**Aim.** From three boron doses left on silicon by BCl₃, I want the adsorption constant $k$ and the saturation dose $N_\mathrm{sat}$, and a check that adsorption is single-site.

**Model.** I assume an initially bare surface, fixed temperature, no desorption, and one boron atom retained per adsorbed molecule. With $q=N/N_\mathrm{sat}$ and $m$ sites needed per molecule,

$$\frac{dq}{dt}=kp(1-q)^m .$$

With the exposure $X=\int_0^t p\,dt'$, this becomes $dq/(1-q)^m=k\,dX$. Integrating from $q=0$ gives

$$q=1-[1+(m-1)kX]^{-1/(m-1)}\ (m>1),\qquad q=1-e^{-kX}\ (m=1).$$

Pressure and time enter through $X$ alone, and $q\to1$ as $X\to\infty$: the dose limits itself.

**Data.** These readings are made up for the exercise. Each dose has an independent standard error $\sigma=$ 5 × 10¹¹ cm⁻²; I treat pressures and times as exact.

| Run | $p$ (Pa) | $t$ (s) | $X$ (Pa s) | $N$ (cm⁻²) |
|---|---|---|---|---|
| 1 | 2 | 10 | 20 | 1.513 × 10¹⁴ |
| 2 | 2 | 20 | 40 | 2.257 × 10¹⁴ |
| 3 | 4 | 15 | 60 | 2.630 × 10¹⁴ |

**Inversion.** I try $m=1$ on runs 1 and 2. Since $X_2=2X_1$, I set $x=e^{-kX_1}$:

$$\frac{N_2}{N_1}=\frac{1-x^2}{1-x}=1+x .$$

Hence

$$x=\frac{N_2}{N_1}-1,\qquad k=-\frac{\ln x}{X_1},\qquad N_\mathrm{sat}=\frac{N_1}{1-x}=\frac{N_1^2}{2N_1-N_2}.$$

The readings satisfy $N_1<N_2<2N_1$, so $0<x<1$ and both parameters are positive.

**Errors.** Differentiating,

$$dk=\frac{(1+x)\,dN_1-dN_2}{xN_1X_1},\qquad dN_\mathrm{sat}=\frac{-2x\,dN_1+dN_2}{(1-x)^2}.$$

For independent errors, to first order,

$$\sigma_k=\frac{\sigma\sqrt{1+(1+x)^2}}{xN_1X_1},\qquad \sigma_\mathrm{sat}=\frac{\sigma\sqrt{1+4x^2}}{(1-x)^2}.$$

Both share the same readings, so their errors have correlation

$$\rho=-\frac{1+2x(1+x)}{\sqrt{[1+(1+x)^2][1+4x^2]}} .$$

I find:

- $k=$ 0.0355 Pa⁻¹ s⁻¹, standard error 6.0 × 10⁻⁴ Pa⁻¹ s⁻¹
- $N_\mathrm{sat}=$ 2.977 × 10¹⁴ cm⁻², standard error 2.7 × 10¹² cm⁻²
- $\rho=$ −0.979

The negative $\rho$ means that an overestimate of $k$ tends to accompany an underestimate of $N_\mathrm{sat}$.

**Check with run 3.** Here $X_3=3X_1$, at a different pressure. Eliminating the parameters for $m=1$, and likewise for $m=2$, where $q=kX/(1+kX)$, I get the predictions

$$N_3^{(1)}=N_1-N_2+\frac{N_2^2}{N_1},\qquad N_3^{(2)}=\frac{3N_1N_2}{4N_1-N_2}.$$

With $r=N_2/N_1$, their errors are

$$dN_3^{(1)}=(1-r^2)\,dN_1+(2r-1)\,dN_2,$$

$$dN_3^{(2)}=\frac{-3r^2\,dN_1+12\,dN_2}{(4-r)^2}.$$

I add the squared contributions, including $\sigma^2$ from run 3 itself, to obtain the standard error of each residual.

| $m$ | Predicted $N_3$ (cm⁻²) | \|Residual\| / standard error |
|---|---|---|
| 1 | 2.623 × 10¹⁴ | 0.56 |
| 2 | 2.699 × 10¹⁴ | 5.8 |

Run 3 agrees with $m=1$ within one standard error and misses $m=2$ by more than five. Between these two models I keep single-site adsorption, and with it the values of $k$ and $N_\mathrm{sat}$ above.

Single-site and two-site adsorption are compared here as curves of dose $N$ against exposure $X$, with $k$ and $N_\mathrm{sat}$ fixed separately for each $m$ by runs 1 and 2. The curves nearly coincide between those two readings and separate beyond them. At 60 Pa s, the reading of run 3 lies close to the $m=1$ curve and below the $m=2$ curve.

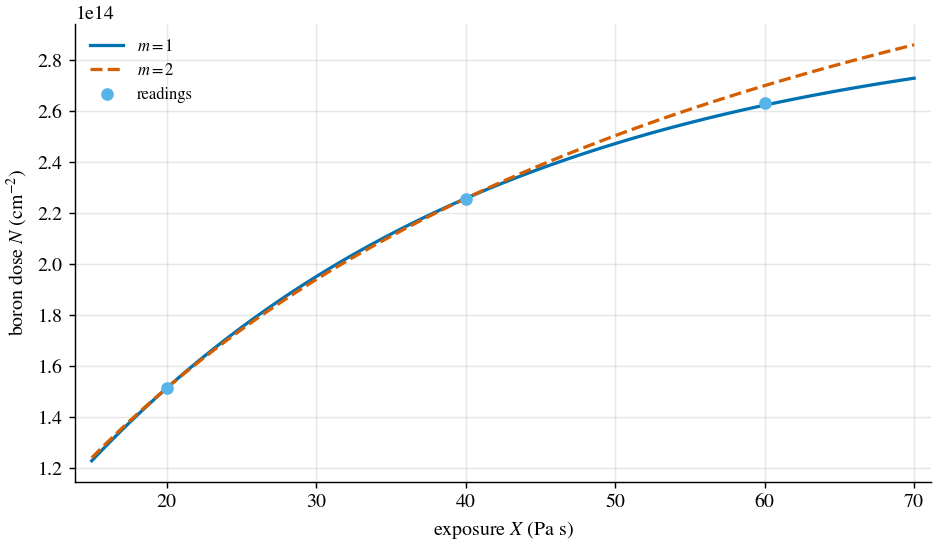

